The hard wall of the elliptic billiard: what a finite barrier changes

1. The model and the assumption

An electron confined to an ellipse by an infinitely high wall has energy levels given by zeros of Mathieu functions. We follow the assumption of infinite height through that derivation, replace the wall by a barrier of finite height V₀, and derive the change of the levels to first order in 1/√V₀. Each level falls by the fraction 2ℓ/ρ, where ℓ is a length set by the barrier and ρ is a length between the two semi-axes.

The system is a model semiconductor channel: a straight wire of elliptical cross-section embedded in an oxide. The semi-major axis lies along x and is a = 7.1 nm, and the eccentricity is e = 0.5. The semi-minor axis is then b = a√(1 − e²) = 6.15 nm. The foci lie at x = ±f, with f = ae = 3.55 nm. The circle of equal area has the radius R = √(ab) = 6.61 nm.

With mₑ the free-electron mass, we assume an effective mass m₁ = 0.2 mₑ in the channel, an effective mass m₂ = 0.4 mₑ in the oxide, and a conduction-band step V₀ = 3 eV between them. All energies below belong to this model and not to a particular material.

The following premises hold throughout. There is one electron, and the bands are isotropic and parabolic. The potential is zero in the channel and V₀ in the oxide, which extends to infinity. The electron has no momentum along the wire, so each level E is a subband edge, measured from the band edge of the channel. Inside the ellipse the envelope function ψ obeys

∇²ψ + k²ψ = 0,   E = ħ²k²/(2m₁).   (1)

Let ν be the outward normal. At the interface we take the envelope function to be continuous, together with its derivative along ν divided by the local mass; this conserves the probability current. The hard-wall assumption replaces these two conditions by ψ = 0 on the ellipse.

2. Where the hard wall enters

Introduce elliptic coordinates ξ and η by

x = f cosh ξ cos η,   y = f sinh ξ sin η.

The interface is the line ξ = ξ₀, with a = f cosh ξ₀ and b = f sinh ξ₀. Hence tanh ξ₀ = b/a, which gives ξ₀ = 1.317. Both coordinates have the same scale factor h, with h² = (f²/2)(cosh 2ξ − cos 2η), and the Laplacian is (∂²/∂ξ² + ∂²/∂η²)/h².

Insert a product ψ = F(ξ)G(η) into (1) and multiply by h²/ψ. The terms in ξ separate from those in η. With a separation constant A and the abbreviation q = k²f²/4,

G″ + (A − 2q cos 2η)G = 0,   (2)

F″ − (A − 2q cosh 2ξ)F = 0.   (3)

These are the Mathieu equation and the modified Mathieu equation. G must have the period 2π, which restricts A to the characteristic values A(q). The even solutions of order n are ceₙ = Σ cₚ cos pη and the odd ones are seₙ = Σ cₚ sin pη, where p runs over integers of the same parity as n.

On the line between the foci, ξ = 0, the angles η and −η label the same point. A smooth ψ therefore needs an F with the same parity as G. Since (2) turns into (3) under η → iξ, the partners are Ceₙ = Σ cₚ cosh pξ and Seₙ = Σ cₚ sinh pξ, with the same coefficients.

Putting the series into (2) gives, for p ≥ 3,

(A − p²)cₚ = q(cₚ₋₂ + cₚ₊₂).   (4)

For the three functions needed here the recurrence starts as follows:

ce₀:   Ac₀ = qc₂ and (A − 4)c₂ = q(2c₀ + c₄)
ce₁:   (A − 1 − q)c₁ = qc₃
se₁:   (A − 1 + q)c₁ = qc₃

Each case is a tridiagonal eigenvalue problem, and its lowest eigenvalue is the A(q) of the function named.

The size of A sorts the states into two kinds. For A > 2q the bracket in (2) is positive at every η, so the motion can go all the way round the ellipse: the state is rotating. For A < 2q the bracket is negative around η = 0 and η = π. These directions, toward the ends of the major axis, are then classically forbidden, and the state is bouncing between the two flatter sides.

Nothing so far has used the height of the wall. It enters in the last step, the demand that F(ξ₀)G(η) vanish for all η:

Ceₙ(ξ₀, q) = 0   or   Seₙ(ξ₀, q) = 0.   (5)

Each root q gives a level through k² = 4q/f². The assumption thus does two jobs. It fixes the allowed q, and it supplies a boundary condition free of η, which a single product FG can satisfy.

We follow three states. State 0, the ground state, is the first root of Ce₀. State c is the first root of Ce₁ and has its nodal line on the minor axis. State s is the first root of Se₁ and has its nodal line on the major axis. In a circle, c and s form the degenerate pair with angular momentum ±ħ.

3. Replacing the wall by a finite step

Let φ be the envelope function for finite V₀, and k₁ its wave number in the channel. In the oxide it obeys

∇²φ = (κ² − μk₁²)φ,   κ = √(2m₂V₀)/ħ,   μ = m₂/m₁.

Describe a point in the oxide by its distance t from the interface and by the arc length s along the interface. If γ(s) is the curvature of the ellipse, whose largest value is a/b², the Laplacian reads

∇² = ∂²/∂t² + [γ/(1 + γt)] ∂/∂t + terms with derivatives along s.

For a high barrier φ changes with t over the short length 1/κ. The first term is then of order κ² and the second of order γκ. For a state that varies along the interface over lengths of order 1/k or longer, the remaining terms are at most of order k², as is μk₁² at fixed mass ratio. To leading order the equation is ∂²φ/∂t² = κ²φ, and its decaying solution is

φ(s, t) = φ(s, 0) exp(−κt).

The terms left out change the decay rate by relative amounts of order γ/κ, (k/κ)² and μ(k/κ)² = E/V₀.

On the oxide side the normal derivative is therefore −κφ. The matching condition turns this into (1/m₁)∂φ/∂ν = −(κ/m₂)φ on the channel side, or

φ + ℓ ∂φ/∂ν = 0 on the ellipse,   (6)

ℓ = μ/κ = (ħ/m₁)√(m₂/(2V₀)).   (7)

Equation (6) says that the inside function, continued along its tangent, reaches zero a distance ℓ beyond the interface. This length differs from the decay length 1/κ by the mass ratio, because the slope jumps at the interface. As V₀ → ∞, ℓ goes to zero and the hard wall returns. The terms left out above alter ℓ at order 1/V₀ or higher, so they do not affect a result of order 1/√V₀.

From here on, h denotes the scale factor on the interface:

h² = a² sin²η + b² cos²η.   (8)

There ∂/∂ν = (1/h)∂/∂ξ and ds = h dη. For a product FG, condition (6) would require F(ξ₀) + (ℓ/h)F′(ξ₀) = 0 at every η. But h varies between b and a, so both F(ξ₀) and F′(ξ₀) would have to vanish, and (3) would make F zero everywhere. A finite barrier thus destroys the separation of variables. We obtain the new levels by perturbing the hard-wall states.

4. The first correction

It pays to treat a slightly more general condition, φ + w ∂φ/∂ν = 0, with a small length w(s) that may vary along the interface. The finite barrier is the case w = ℓ. By a Taylor expansion along the normal, the same condition describes, to first order, a hard wall moved outward by w(s).

Take ψ and φ real. Green's second identity, with dS the area element of the ellipse, states

∫(ψ∇²φ − φ∇²ψ) dS = ∮(ψ ∂φ/∂ν − φ ∂ψ/∂ν) ds.

By (1) the left side is (k² − k₁²)∫ψφ dS. On the right side ψ vanishes and φ = −w ∂φ/∂ν. Hence

(k² − k₁²) ∫ψφ dS = ∮ w (∂φ/∂ν)(∂ψ/∂ν) ds.

The right side already contains the small factor w, so to first order we may replace φ by ψ on both sides. This step presumes that the level is not degenerate with another state of the same mirror symmetries. Every w used below respects both mirror lines of the ellipse, so the states 0, c and s do not mix with one another. With δk² = k₁² − k²,

δk² = −∮ w (∂ψ/∂ν)² ds / ∫ψ² dS.   (9)

For w = ℓ the shift is negative: a finite barrier lowers the level.

The area integral can be removed by applying (9) to a case with a known answer. Enlarge the hard-wall ellipse by the factor 1 + σ, with σ small. All wave numbers scale inversely with size, so δk² = −2σk². The wall moves outward by w = σd, where d = (x, y)·ν is the distance from the centre to the tangent line. Equating the two expressions for δk² gives

∮ d (∂ψ/∂ν)² ds = 2k² ∫ψ² dS.   (10)

Now set w = ℓ in (9) and eliminate the area integral with (10). Since E is proportional to k²,

δE/E = −2ℓ/ρ,   ρ = ∮ d (∂ψ/∂ν)² ds / ∮ (∂ψ/∂ν)² ds.   (11)

The length ρ is the mean of d over the wall, weighted by the squared slope of the state.

On the ellipse the position is (a cos η, b sin η) and the normal is (b cos η, a sin η)/h, so d = ab/h. The slope is ∂ψ/∂ν = F′(ξ₀)G(η)/h. The constant F′(ξ₀) cancels from the ratio, which leaves

ρ = ab ∫(G²/h²) dη / ∫(G²/h) dη,   (12)

with both integrals taken over a full turn. Equations (7), (11) and (12) are the first correction. They need the hard-wall level and its angular Mathieu function, and no normalisation.

5. Three consequences

The first is a bound. Because d lies between b and a, so does its weighted mean ρ. For rotating and bouncing states alike, the first-order shift obeys

2ℓ/a ≤ |δE|/E ≤ 2ℓ/b.   (13)

At fixed shape, E scales as 1/a² and δE as 1/a³, so the correction gains weight as the channel shrinks.

The second is a way to keep using (5). Solve the hard-wall problem for the semi-axes a + ℓ and b + ℓ. Each point of the wall then moves by ℓ(cos η, sin η), and the normal component of this displacement is

w = ℓ(b cos²η + a sin²η)/h = ℓ(h + ab/h)/(a + b).

This equals ℓ at the ends of both axes and has its minimum, 2ℓ√(ab)/(a + b), where h = √(ab). The weight in (9) is nowhere negative. Hence the part of the enlarged ellipse's level shift that is linear in ℓ agrees with the first-order shift (11) to within the fraction 1 − 2√(ab)/(a + b) of the latter. At our eccentricity this fraction is 0.26 %.

The third is the probability P of finding the electron in the oxide. For a normalised state the tail contributes ∮φ² ds/(2κ), with φ = −ℓ ∂ψ/∂ν on the interface to leading order. Equations (10) and (11) give ∮(∂ψ/∂ν)² ds = 2k²/ρ, so

P = ℓ²k²/(κρ) = |δE|/(2V₀).

This agrees with the Hellmann–Feynman theorem, P = ∂E/∂V₀, because δE is proportional to −1/√V₀.

6. Small eccentricity

To compare the effect of the barrier with that of the shape, write a = R exp(ε) and b = R exp(−ε). Then ε = −(1/4) ln(1 − e²), which is e²/4 to leading order. In polar coordinates r and θ the wall lies at

r = R[1 + ε cos 2θ + ε²((3/4) cos 4θ − 1/4) + …].

For the circle, state 0 has kR = j₀ and the pair has kR = j₁. Here j₀ = 2.405 and j₁ = 3.832 are the first positive zeros of the Bessel functions J₀ and J₁.

On a circle d = R, so (9) and (10) give δk²/k² = −2⟨w⟩/R. The brackets denote the average weighted by the square of the angular function, which is 1, cos θ or sin θ for the states 0, c and s. The corresponding values of ⟨cos 2θ⟩ are 0, +1/2 and −1/2. With w = εR cos 2θ the hard-wall pair splits as

k²ab = j₁²(1 ∓ ε) ≈ j₁²(1 ∓ e²/4),   (14)

where the upper sign belongs to c.

The ground state moves at second order. Put ψ = J₀(kr) + βJ₂(kr) cos 2θ + … and kR = j₀ + Δ, and expand ψ = 0 on the wall. At the argument j₀ the Bessel functions satisfy J₀′ = −J₁, J₀″ = J₁/j₀, J₂ = 2J₁/j₀ and J₂′ = (1 − 4/j₀²)J₁. The terms of order ε give β = j₀²ε/2. The angular mean of the terms of order ε², divided by J₁(j₀), gives

−Δ + j₀ε²/4 + j₀ε²/4 + j₀(j₀² − 4)ε²/4 = 0.

The three terms after −Δ come from the mean radius, from J₀″ and from J₂′. Thus Δ = j₀(j₀² − 2)ε²/4, and

k²ab = j₀²[1 + (j₀² − 2)ε²/2] ≈ j₀²[1 + (j₀² − 2)e⁴/32].   (15)

Now add the barrier. To first order in ε, equation (8) gives d = R(1 + ε cos 2η), so ρ = R(1 + ε⟨cos 2η⟩). This is R for state 0, R(1 + ε/2) for c and R(1 − ε/2) for s. The pair becomes

k₁²ab = j₁²(1 ∓ ε)[1 − (2ℓ/R)(1 ∓ ε/2)].

Subtracting the lower level from the upper one gives the splitting

E(s) − E(c) = [ħ²j₁²/(2m₁R²)] · 2ε(1 − 3ℓ/R).   (16)

The levels fall by the fraction 2ℓ/R, but their splitting falls by 3ℓ/R. The factor 3 arises because the splitting is proportional to (a − b)/R³: adding ℓ to both semi-axes increases R and leaves a − b unchanged.

7. Size of the correction in the model channel

The assumed barrier has the decay length 1/κ = 0.178 nm, and (7) gives ℓ = 0.356 nm. Solving (4) and (5) with ten terms in each series gives the hard-wall levels:

State | q | A | E (meV)
0 | 0.4215 | -0.0872 | 25.48
c | 0.9932 | 1.8543 | 60.05
s | 1.1461 | -0.2883 | 69.30

All three have A < 2q and are bouncing states. Inserting their angular functions into (12), and the result into (11), gives the correction:

State | ρ (nm) | δE/E (%) | δE (meV) | E + δE (meV)
0 | 6.52 | −10.9 | −2.79 | 22.70
c | 6.77 | −10.5 | −6.32 | 53.73
s | 6.32 | −11.3 | −7.82 | 61.48

The relative shifts lie within the limits 10.0 % and 11.6 % set by (13). State s has its lobes toward the flatter sides, where d is smallest. It has the smallest ρ of the three and the largest relative shift.

The splitting of the pair is 9.24 meV with the hard wall and 7.74 meV with the first correction. The reduction is 16.2 %, to be compared with 3ℓ/R = 16.2 % from the small-eccentricity formula (16).

For the ground state the barrier matters more than the shape. The Mathieu root lies 0.98 % above the level of the hard-wall circle of equal area. Equation (15) gives 0.98 % for this rise in its ε² form and 0.74 % in its e⁴ form. The finite barrier moves the level the other way, by 11 times as much as the Mathieu root rises.

The ground level is a small part of the barrier height, E/V₀ = 0.85 %, and its probability in the oxide is P = 0.046 %. Neither number is the relative error of the hard wall, since the shift goes with the square root of the energy ratio:

|δE|/E = [2√μ/(kρ)] √(E/V₀).

To bring the ground-state shift down to 1 % at the same masses and size, the step would have to be 360 eV.

8. What the first order leaves out, and its range of validity

For a circle the finite step remains separable, so the remainder can be found by solving the matching problem without expansion. Take the circle of radius R. Its ground state is proportional to J₀(Xr/R) inside and to the modified Bessel function K₀(Yr/R) outside, where X = k₁R and Y = √(κ²R² − μX²). The two matching conditions combine to

μX J₁(X)/J₀(X) = Y K₁(Y)/K₀(Y).   (17)

The lowest root gives the relative shift X²/j₀² − 1, while the first-order formula gives −2ℓ/R. The table compares them for the assumed step and for two lower assumed steps, at the same masses.

V₀ (eV) | first order (%) | from (17) (%)
3 | −10.8 | −10.1
1 | −18.7 | −16.6
0.3 | −34.1 | −27.7

In each row the first order overstates the lowering, and the excess grows as the step is reduced. At 3 eV the excess for the circle is 6.5 % of the first-order shift.

The barrier height V₀ is varied in the figure, which shows the relative lowering of the ground level to first order and from (17), for the circle of radius R = 6.61 nm at the same masses. For low barriers the first-order curve lies well above the full result, and the two merge as the barrier grows. The lowering itself dies away only as 1/√V₀, so the first correction becomes accurate long before the hard wall does.

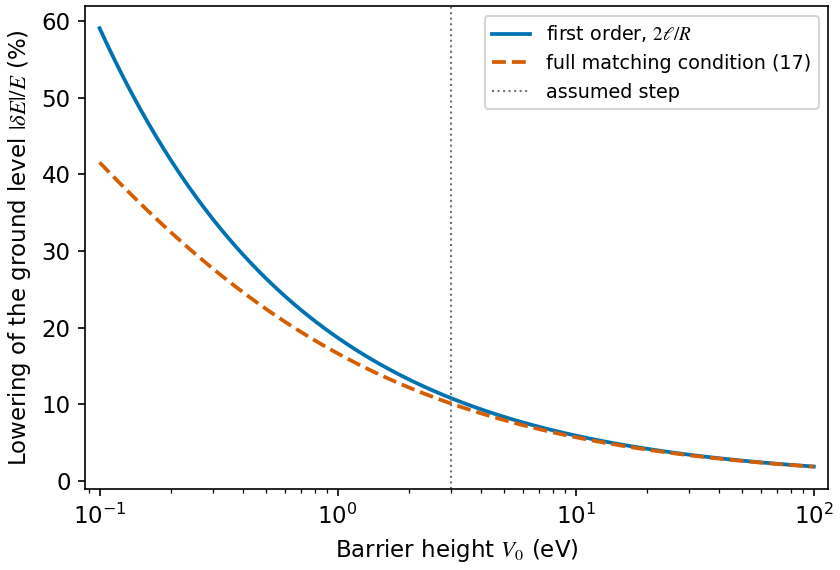

For the ellipse, the derivation used the premises of section 1, a level that is not degenerate within its symmetry class, and two groups of small parameters. The exponential tail of section 3 needs a/(b²κ), k/κ and E/V₀ to be small compared with 1. For state s, the highest of the three, they are 0.033, 0.11 and 0.023. The replacement of φ by ψ in section 4 needs ℓ to be short compared with 1/k and with the smallest radius of curvature, b²/a. For the same state kℓ = 0.21 and ℓa/b² = 0.067. Under these premises the first correction lowers the ground subband edge of the model channel from 25.5 meV to 22.7 meV.